\section{Logarithmic self-limiting of hot-carrier damage under a drain spacer}

When the rate of damage falls exponentially with the damage already done, a single power law fitted to the whole of a stress record gives a wrong ten-year projection. The first calculation below contains this mistake, and its answer is wrong.

Consider a model p-channel transistor held at constant bias and temperature. Holes accelerated near the drain create electron--hole pairs by impact ionisation, and some of the electrons are injected into the dielectric of the drain spacer and trapped there. Their negative charge draws holes into the p-type drain extension beneath the spacer and lowers its resistance, so the magnitude of the drain current $I_D$ rises. We define the damage as the fractional rise, read at a fixed sensing bias,
\begin{equation}
D(t)=\frac{|I_D(t)|-|I_D(0)|}{|I_D(0)|}.
\end{equation}
The device is said to fail when $D$ reaches $D_c=10\,\%$. It is required to last ten years, $t_*=3.16 \times 10^{8}$~s, with a year counted as $365.25$ days. The stress bias is also the operating bias, so the projection is an extrapolation in time with no voltage acceleration.

Table~\ref{tab:record} gives five readings spaced by decades. They are made-up readings, free of noise, computed from the model and the assumed parameters of Section~\ref{sec:mended}; every numerical result below belongs to that model. In formulas $D$ is a pure number, and it is quoted in per cent.

\begin{table}[ht]
\centering
\caption{The stress record of the model transistor.}
\label{tab:record}
\begin{tabular}{ccc}
\hline
$i$ & $t_i$ (s) & $D_i$ (\%)\\
\hline
1 & $10$ & $0.285$\\
2 & $100$ & $1.020$\\
3 & $1000$ & $1.997$\\
4 & $10000$ & $3.010$\\
5 & $100000$ & $4.028$\\
\hline
\end{tabular}
\end{table}

\subsection{A wrong attempt: one power law for the whole stress}

\textbf{This attempt is wrong, and so is its verdict on the device.} It draws one straight line through all five readings on logarithmic axes and extends the line to ten years.

Put $u=\ln(t/t_3)$ and $y=\ln D$. The readings lie at $u_i=(i-3)\ln 10$, so that $\sum u_i=0$ and $\sum u_i^2=10(\ln 10)^2$. The line $\bar y+pu$ leaves residuals $r_i=y_i-\bar y-pu_i$, and minimising $\sum r_i^2$ gives the normal equations
\begin{equation}
\sum_i r_i=0,\qquad \sum_i r_iu_i=0.
\label{eq:normal}
\end{equation}
The first makes $\bar y$ the mean of the $y_i$, so the line passes at $t_3$ through the geometric mean of the readings, $D_g=e^{\bar y}=1.48\,\%$. The second gives the slope,
\begin{equation}
p=\frac{2(y_5-y_1)+(y_4-y_2)}{10\ln 10}=0.277.
\label{eq:slope}
\end{equation}
The correlation coefficient of $y$ with $u$ is $0.956$. The attempt takes this as proof of a power law and declares the fitted slope to be the exponent of the ageing process:
\begin{equation}
\frac{d\ln D}{d\ln t}=p\quad\text{for all } t\ge t_1\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Integration through the point $(t_3,D_g)$ yields the power law
\begin{equation}
D_{\mathrm{pl}}(t)=D_g\left(\frac{t}{t_3}\right)^{p}.
\label{eq:power}
\end{equation}
The ten-year damage and the time to failure follow as
\begin{equation}
\begin{aligned}
D_{\mathrm{pl}}(t_*)&=49.3\,\% &&\text{(wrong)},\\
t_{c,\mathrm{pl}}&=t_3\left(D_c/D_g\right)^{1/p}=11.5\ \text{days} &&\text{(wrong)}.
\end{aligned}
\label{eq:wrong}
\end{equation}
The attempt concludes that the transistor fails within a month and must be rejected.

\subsection{The symptom}

The record itself contradicts Eq.~\eqref{eq:fault}. A power law multiplies the damage by the same factor in every decade of time, so the decade exponents
\begin{equation}
s_i=\frac{y_{i+1}-y_i}{\ln 10}=\log_{10}\frac{D_{i+1}}{D_i}
\label{eq:decade}
\end{equation}
would all equal $p$. Table~\ref{tab:symptom} shows instead that they fall from each decade to the next. The last is less than half of $p$: the attempt extrapolates with a slope that the device has already left behind during the stress.

\begin{table}[ht]
\centering
\caption{Residuals of the fit, decade exponents, and increments of damage in percentage points.}
\label{tab:symptom}
\begin{tabular}{cccc}
\hline
$i$ & $r_i$ & $s_i$ & $D_{i+1}-D_i$\\
\hline
1 & $-0.370$ & $0.554$ & $0.735$\\
2 & $0.268$ & $0.292$ & $0.977$\\
3 & $0.301$ & $0.178$ & $1.014$\\
4 & $0.074$ & $0.126$ & $1.018$\\
5 & $-0.273$ & -- & --\\
\hline
\end{tabular}
\end{table}

The residuals show the same curvature. They are negative at both ends and positive in between, so the readings form an arch over the line. At the last reading, before any extrapolation has begun, the line is already too high by the factor $e^{-r_5}=1.31$.

As a result the projection depends on which part of the record is fitted. For three consecutive readings, the least-squares line passes through their geometric mean at the middle time, with a slope equal to the mean of the two decade exponents. The first three readings give an exponent of $0.423$ and a ten-year damage of $467\,\%$. The last three give $0.152$ and $14.0\,\%$. Noise-free readings that obeyed a power law would give the same answer from every window.

The last column of Table~\ref{tab:symptom} points to the remedy. The increments per decade approach a constant, and the last two agree to within one per cent. Late in the stress each decade \emph{adds} a fixed amount of damage, as a logarithm does, whereas Eq.~\eqref{eq:power} has each decade \emph{multiply} the damage by a fixed factor.

\subsection{The faulty line}

The least-squares arithmetic up to Eq.~\eqref{eq:slope} is correct, and Eqs.~\eqref{eq:power} and \eqref{eq:wrong} follow from their premise. The faulty line is Eq.~\eqref{eq:fault}. For any positive, differentiable $D(t)$ we can define the apparent exponent $n(t)=d\ln D/d\ln t$, and the correct continuation from the end of the stress is
\begin{equation}
\ln\frac{D(t_*)}{D_5}=\int_{\ln t_5}^{\ln t_*} n\,d\ln t.
\label{eq:continue}
\end{equation}
The projection therefore needs $n$ \emph{after} the stress. Inserting Eq.~\eqref{eq:decade} into Eq.~\eqref{eq:slope} shows what the fit supplies:
\begin{equation}
p=\frac{2s_1+3s_2+3s_3+2s_4}{10}.
\label{eq:average}
\end{equation}
Each $s_i$ is the mean of $n$ over one decade, so $p$ is a weighted mean of $n$ \emph{during} the stress. Equation~\eqref{eq:fault} puts a mean over the past in place of the values in the future, which requires a constancy of $n$ that Table~\ref{tab:symptom} refutes.

The faulty line also carries a hidden kinetic law. Differentiating Eq.~\eqref{eq:power} and eliminating the time gives
\begin{equation}
\frac{dD_{\mathrm{pl}}}{dt}=\frac{pD_g}{t_3}\left(\frac{D_{\mathrm{pl}}}{D_g}\right)^{1-1/p},
\label{eq:hidden}
\end{equation}
a rate that falls as a power of the damage, here with exponent $-2.61$. The attempt never derived this dependence. The repair is to obtain the rate from the trapping process and integrate it.

\subsection{The mended derivation}
\label{sec:mended}

The model rests on four premises, which, with constant bias and temperature, set the range of validity of the result.
\begin{enumerate}
\item The trapped electrons form a uniform sheet of areal density $N$, initially zero, at a distance $d$ from the silicon in a dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The sheet is wide compared with $d$. The silicon surface is an equipotential and carries all the induced charge.
\item The top of the injection barrier lies in the plane of the sheet. The flux of hot electrons per unit energy is proportional to $\exp(-E/E_e)$, and the trapped charge changes neither its amplitude nor the energy scale $E_e$.
\item A fixed fraction of the electrons with energy above the barrier is trapped. The supply of empty traps is not depleted, and no electron is released.
\item The damage is proportional to the trapped density, $D=\kappa N$, with constant $\kappa$.
\end{enumerate}

Let $q$ be the positive elementary charge. By Gauss's law the sheet adds a field of magnitude $qN/\varepsilon$ between itself and the silicon, and lowers the electrostatic potential in its own plane by $qNd/\varepsilon$. The barrier for an electron therefore rises from its initial height $\Phi_0$ to
\begin{equation}
\Phi=\Phi_0+\frac{q^2d}{\varepsilon}\,N.
\end{equation}
If $G$ is the initial trapping rate per unit area, the second and third premises give
\begin{equation}
\frac{dN}{dt}=G\,\frac{\int_{\Phi}^{\infty}e^{-E/E_e}\,dE}{\int_{\Phi_0}^{\infty}e^{-E/E_e}\,dE}=G\,e^{-N/N_0},
\qquad N_0=\frac{\varepsilon E_e}{q^2d}.
\end{equation}
Each further density $N_0$ of trapped electrons raises the barrier by $E_e$ and divides the rate by $e$. In terms of the damage, the law that replaces Eq.~\eqref{eq:hidden} is
\begin{equation}
\frac{dD}{dt}=A\,e^{-BD},\qquad D(0)=0,\qquad A=\kappa G,\qquad B=\frac{1}{\kappa N_0}.
\label{eq:rate}
\end{equation}
Separating the variables gives $\int_0^D e^{BD'}dD'=At$, that is, $e^{BD}-1=ABt$. Hence
\begin{equation}
\boxed{D(t)=\frac{1}{B}\ln(1+ABt)}
\label{eq:log}
\end{equation}
with the characteristic time $\tau=1/(AB)=N_0/G$. Setting $D=D_c$ gives the time to failure,
\begin{equation}
t_c=\tau\left(e^{BD_c}-1\right).
\label{eq:life}
\end{equation}

For $t\ll\tau$ the damage grows linearly, $D\simeq At$. At any time the rate is $A/(1+t/\tau)$, which for $t\gg\tau$ approaches $1/(Bt)$ and loses its dependence on the initial rate. Each decade then adds $(\ln 10)/B$ to the damage. The process is self-limiting in the sense that its rate tends to zero; the damage itself has no upper bound within the model.

With $x=ABt=t/\tau$, the apparent exponent that replaces Eq.~\eqref{eq:fault} is
\begin{equation}
\boxed{n=\frac{t}{D}\frac{dD}{dt}=\frac{x}{(1+x)\ln(1+x)}}
\label{eq:n}
\end{equation}
For small $x$ it behaves as $1-x/2$, and for large $x$ as $1/\ln x$. Its derivative is
\begin{equation}
\frac{dn}{dx}=\frac{\ln(1+x)-x}{(1+x)^2\ln^2(1+x)}<0,
\label{eq:monotone}
\end{equation}
because $\ln(1+x)<x$ for $x>0$. The exponent thus falls steadily from 1 towards 0. Every value in between is taken once, so a fitted exponent reflects the position of the stress window relative to $\tau$ and is no constant of the mechanism.

The assumed parameters of the model are $\varepsilon_r=4$, $d=5$~nm, $E_e=0.1$~eV, $G=4 \times 10^{10}\,\mathrm{cm^{-2}\,s^{-1}}$ and $\kappa=10^{-14}\,\mathrm{cm^2}$. They give $N_0=4.42 \times 10^{11}\,\mathrm{cm^{-2}}$ and
\begin{equation}
A=4.00 \times 10^{-4}\ \mathrm{s^{-1}},\qquad B=226,\qquad \tau=11.1\ \mathrm{s}.
\end{equation}
Equation~\eqref{eq:log} with these values produces Table~\ref{tab:record}. The limiting increment per decade is $1.018$ percentage points, the value approached in Table~\ref{tab:symptom}. The apparent exponent is $0.737$ at the first reading, $0.110$ at the last and $0.0583$ at ten years. It equals the fitted $p$ at the single instant $t=355$~s, between the second and third readings.

The constants can also be recovered from the record without knowledge of the microscopic parameters. The ratio of two readings does not contain $B$:
\begin{equation}
\frac{D_5}{D_1}=\frac{\ln(1+t_5/\tau)}{\ln(1+t_1/\tau)}.
\label{eq:recover}
\end{equation}
The logarithmic derivative of the right side with respect to $\tau$ is $n(t_1)-n(t_5)$, which is positive by Eq.~\eqref{eq:monotone}, so the solution is unique. It is $\tau=11.1$~s, and then $B=\ln(1+t_5/\tau)/D_5=226$. The logarithmic law has two adjustable constants, as the power law has, and the same record suffices to fix them.

\subsection{The size of the error}

The sign of the error follows from the curvature. Since $dy/du=n$ decreases strictly, $y(u)$ is strictly concave, and so is its difference from the fitted line, $r(u)=y(u)-\bar y-pu$. A strictly concave function cannot vanish at all five readings, so by the first of Eqs.~\eqref{eq:normal} there are residuals of both signs. Concavity also makes the set on which $r\ge0$ an interval.

Suppose that this interval contained the last reading. All negative residuals would then precede all the others, and a point $u_0$ chosen between the two groups would give $\sum r_i(u_i-u_0)>0$. Equations~\eqref{eq:normal} require this sum to vanish, so the supposition is false and $r_5<0$. Having fallen from a positive value to a negative one, the concave function $r(u)$ keeps falling. The ratio $D_{\mathrm{pl}}/D=e^{-r}$ therefore exceeds 1 at $t_5$ and increases from there on, without bound, because a positive power of $t$ outgrows $\ln t$. For any positive $A$ and $B$ the fit overestimates the damage after the stress, and it underestimates any time to failure that lies beyond the stress.

For the model transistor, Eqs.~\eqref{eq:log} and \eqref{eq:life} give
\begin{equation}
D(t_*)=7.59\,\%,\qquad t_c=2300\ \text{years}.
\label{eq:right}
\end{equation}
The ten-year damage corresponds to $7.59 \times 10^{12}$ trapped electrons per square centimetre and lies below the failure criterion. The wrong attempt overestimates it by a factor of $6.50$, and its time to failure is too short by a factor of $7.4 \times 10^{4}$.

The error in the damage splits into two factors. Let $\bar n$ be the mean of $n$ over $\ln t$ between $t_5$ and $t_*$. By Eq.~\eqref{eq:continue}, $D(t_*)=D_5(t_*/t_5)^{\bar n}$, with $\bar n=0.0786$, while $D_{\mathrm{pl}}(t_*)=D_5e^{-r_5}(t_*/t_5)^p$. Thus
\begin{equation}
\frac{D_{\mathrm{pl}}(t_*)}{D(t_*)}=e^{-r_5}\left(\frac{t_*}{t_5}\right)^{p-\bar n}.
\end{equation}
The first factor, $1.31$, is the misfit at the end of the stress. The second and larger, $4.95$, comes from carrying too steep a slope across $m=\log_{10}(t_*/t_5)=3.50$ decades.

The time to failure suffers more than the damage because the true curve is so flat. From Eq.~\eqref{eq:life},
\begin{equation}
\frac{d\ln t_c}{d\ln D_c}=\frac{BD_c}{1-e^{-BD_c}}=\frac{1}{n(t_c)}=22.6,
\end{equation}
whereas the power law assigns the value $1/p=3.61$ to the same derivative. A small relative change in the permitted damage changes the time to failure by a relative amount $22.6$ times as large.

Moving the fit to the end of the record reduces the error without removing it. The limiting choice is the tangent on logarithmic axes at the last reading, $D_{\mathrm{tan}}=D_5(t/t_5)^{n(t_5)}$, which lies above the strictly concave curve at every later time. For $t_5\gg\tau$ we have $BD\simeq\ln(t/\tau)$ and $n\simeq1/\ln(t/\tau)$, so that
\begin{equation}
\frac{D_{\mathrm{tan}}(t_*)}{D(t_*)}\simeq\frac{e^{z}}{1+z},\qquad z=\frac{\ln(t_*/t_5)}{\ln(t_5/\tau)}.
\end{equation}
Here $z=0.884$ and the ratio is $1.29$. Table~\ref{tab:error} collects the projections. All three fitted power laws reject the device. The tangent accepts it, but still gives a time to failure too short by a factor of $190$.

The logarithmic law bends ever further below both straight lines after the last reading, as the figure shows by plotting $D$ against $t$ on logarithmic axes for $\tau=11.1$~s and $B=226$, together with the fit to all five readings and the tangent at $t_5$. The fit passes close to the readings, yet it reaches $D_c$ after only 11.5 days. The tangent crosses that level after 13 years, just beyond $t_*$, and the much flatter true curve only after 2300 years.

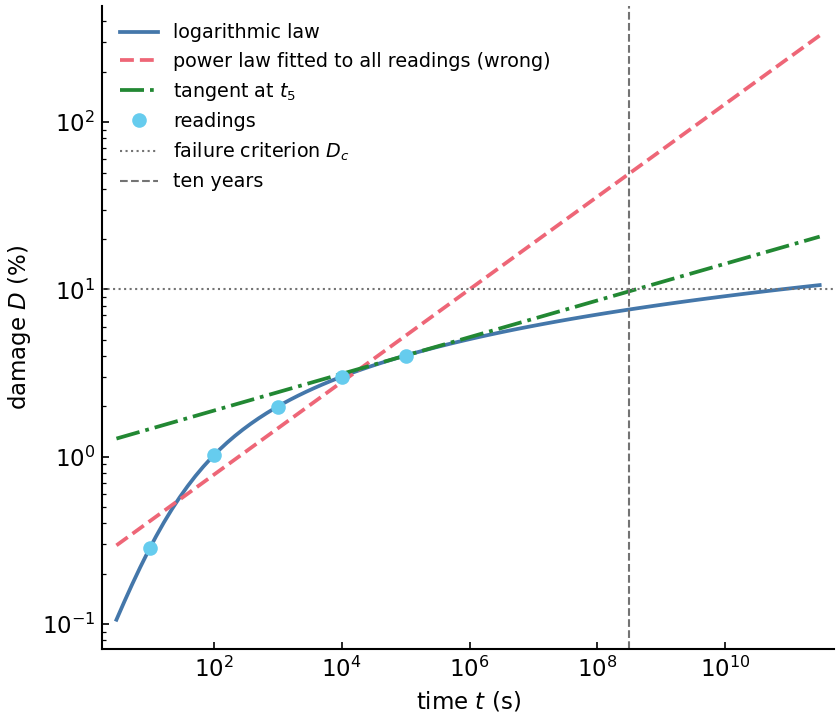

\begin{table}[ht]
\centering
\caption{Power-law projections compared with the logarithmic law of the model.}
\label{tab:error}
\begin{tabular}{lccc}
\hline
Projection & Exponent & Damage at $t_*$ (\%) & Time to failure (years)\\
\hline
Fit, readings 1--3 & $0.423$ & $467$ & $0.0011$\\
Fit, all readings & $0.277$ & $49.3$ & $0.032$\\
Fit, readings 3--5 & $0.152$ & $14.0$ & $1.1$\\
Tangent at $t_5$ & $0.110$ & $9.75$ & $13$\\
Logarithmic law & Eq.~\eqref{eq:n} & $7.59$ & $2300$\\
\hline
\end{tabular}
\end{table}

A straight-line extrapolation is appropriate on different axes. For $t\gg\tau$, Eq.~\eqref{eq:log} is linear in $\ln t$, so the last increment can be added once for each remaining decade:
\begin{equation}
D(t_*)\simeq D_5+m\,(D_5-D_4)=7.588\,\%,
\end{equation}
against $7.590\,\%$ from the full law. The readings that led the wrong attempt to reject the transistor after $11.5$ days thus show, when continued with the kinetics that produced them, that it meets the ten-year requirement with $2.4$ percentage points to spare.